\section*{Does a faster rotating disc spoil GaAs uniformity?}

\textbf{Question.} I grow GaAs from trimethylgallium (TMGa) and arsine on a hot rotating disc. It turns at 10 revolutions per second, and the TMGa number density far above it is 10¹⁴ cm$^{-3}$. If I raise the speed to 40 revolutions per second, will the film become thicker at the rim, since the rim moves faster? How much will the growth rate change? And what if I slow the disc down, or double the TMGa instead?

\textbf{Answer.} In laminar similarity flow, the film stays radially uniform in all these cases. Faster rotation raises the growth rate everywhere by the same factor, and fourfold speed gives less than a doubling.

\subsection*{Why the rim gets no advantage}

Let $z$ point upward from the disc. Take a steady, axisymmetric flow over an infinite disc, with axial velocity $w$, temperature $T$ and density $\rho$ depending on $z$ alone. The inlet composition, disc temperature and surface properties are uniform, and so is the pressure used in the rate laws. Mass conservation and regularity on the axis give the radial velocity
\begin{equation}
u=-\frac{r}{2\rho}\frac{d(\rho w)}{dz}.
\end{equation}
For mass fraction $Y_k$, diffusive mass flux $\mathbf j_k$, molar mass $M_k$ and molar gas production rate $\omega_k$,
\begin{equation}
\rho u\frac{\partial Y_k}{\partial r}+\rho w\frac{\partial Y_k}{\partial z}
=-\frac1r\frac{\partial(rj_{k,r})}{\partial r}-\frac{\partial j_{k,z}}{\partial z}+M_k\omega_k .
\end{equation}
Try $Y_k=Y_k(z)$. The first term vanishes although $u$ grows with $r$. With diffusion driven by composition and temperature gradients, $j_{k,r}$ vanishes too. What remains is
\begin{equation}
\rho w\frac{dY_k}{dz}=-\frac{dj_{k,z}}{dz}+M_k\omega_k(T,Y),
\qquad
\left(\rho wY_k+j_{k,z}\right)_{z=0}=M_ks_k(T,Y),
\end{equation}
where $s_k$ is the molar surface production rate. Neither equation contains $r$, nor does the inlet condition. Every solution of this one-dimensional problem therefore gives a radially uniform deposition flux, however nonlinear $\omega_k$ and $s_k$ are. This constructs uniform solutions; it does not exclude additional, nonuniform ones.

\subsection*{What speed does change}

For the size of the effect, use a model with dilute TMGa, constant density, kinematic viscosity $\nu$ and diffusivity $D$, no gas-phase reaction and no thermal diffusion. The von K\'arm\'an flow at angular speed $\Omega$ has
\begin{equation}
w=-\sqrt{\nu\Omega}\,h(\zeta),\qquad \zeta=z\sqrt{\Omega/\nu},
\end{equation}
with $h>0$ above the disc and a positive limit far away. The gas supply is adjusted to match this flow at each speed. Integrating $w\,dn/dz=D\,d^2n/dz^2$ twice gives the TMGa flux toward the disc,
\begin{equation}
J=k(n_\infty-n_s),\qquad
k=\frac{D\sqrt{\Omega/\nu}}{\displaystyle\int_0^\infty
\exp\left[-\frac{\nu}{D}\int_0^\zeta h(\eta)\,d\eta\right]d\zeta}.
\end{equation}
Here $n_\infty$ and $n_s$ are the TMGa densities far away and at the surface. The integral does not contain $\Omega$, so $k\propto\sqrt\Omega$.

The surface must consume what arrives: $J=R(n_s)$. For an increasing rate law, differentiating the balance gives
\begin{equation}
\frac{d\ln J}{d\ln\Omega}=\frac12\,\frac{R'(n_s)}{k+R'(n_s)} .
\end{equation}
This lies between 0 and $1/2$. Fourfold speed must therefore raise $J$ by a factor between 1 and 2; quarter speed must leave between half and all of it.

\subsection*{Numbers}

Hold arsine and disc temperature fixed, and assume the saturating law
\begin{equation}
R(n_s)=\frac{R_m n_s}{K+n_s}.
\end{equation}
The assumed parameters are $k=$ 5 cm/s at your present speed, $R_m=$ 10 nm$^{-2}$\,s$^{-1}$ and $K=$ 5 × 10¹³ cm$^{-3}$. The fluxes below belong to this model. The balance is quadratic, with positive root
\begin{equation}
n_s=\frac{-b+\sqrt{b^2+4Kn_\infty}}2,\qquad
b=K+\frac{R_m}{k}-n_\infty .
\end{equation}
Each consumed TMGa molecule is taken to deposit one Ga atom in GaAs, so growth rate is proportional to $J$.

\begin{center}
\begin{tabular}{lcc}
Change & $J$ (nm$^{-2}$\,s$^{-1}$) & $J/J_0$\\
\hline
none & 3.60 & 1\\
speed $\times4$ & 5 & 1.39\\
speed $\times1/4$ & 2.16 & 0.600\\
TMGa $\times2$ & 6.10 & 1.70
\end{tabular}
\end{center}

So your proposed speed increase raises growth by 39.0\%, at every radius. For a speed increase of just 10\%, the derivative predicts 3.11\% more growth; solving the balance again gives 2.96\%.

Doubling TMGa works better than quadrupling speed, even though both double the transport ceiling $kn_\infty$. At the same $n_s$, the supply is $2kn_\infty-kn_s$ with doubled TMGa, but $2kn_\infty-2kn_s$ with fourfold speed. The first supply line lies higher, so it meets any increasing $R(n_s)$ at a larger flux.

Surface density $n_s$ is varied in the plot of consumption $R(n_s)$ and the four supply lines, with $R_m=$ 10 nm$^{-2}$\,s$^{-1}$ and $K=$ 5 × 10¹³ cm$^{-3}$ held fixed. Each crossing with the consumption curve gives a flux $J$ of the table. The lines for fourfold speed and doubled TMGa start at the same ceiling, but the one for fourfold speed falls more steeply and crosses the curve lower.

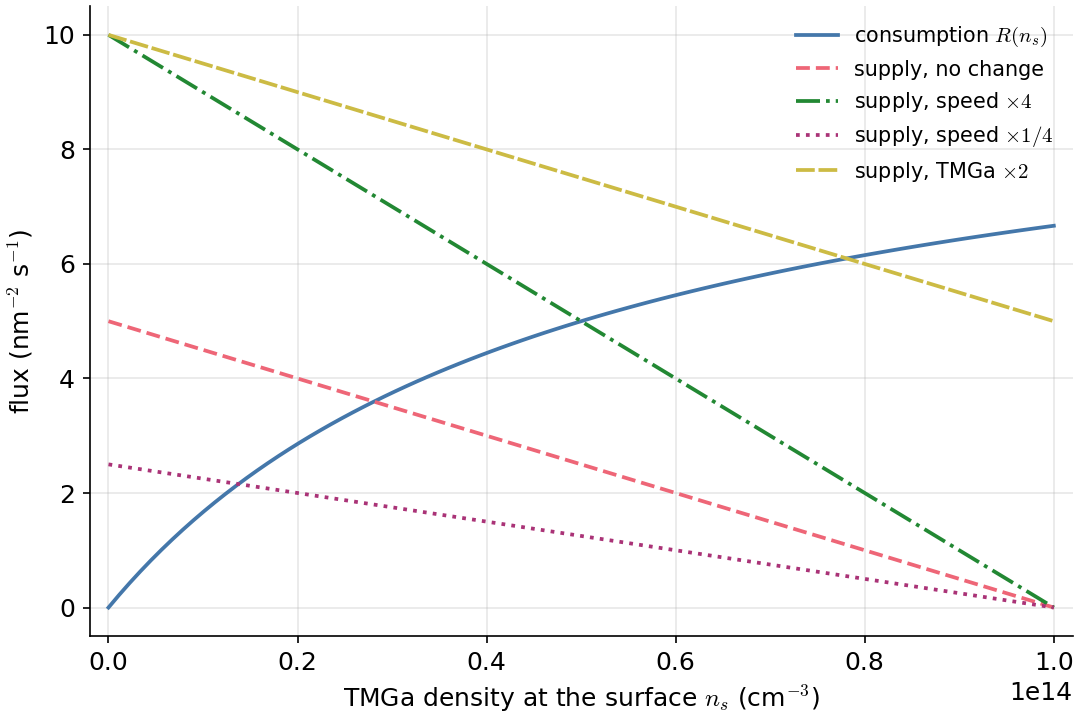

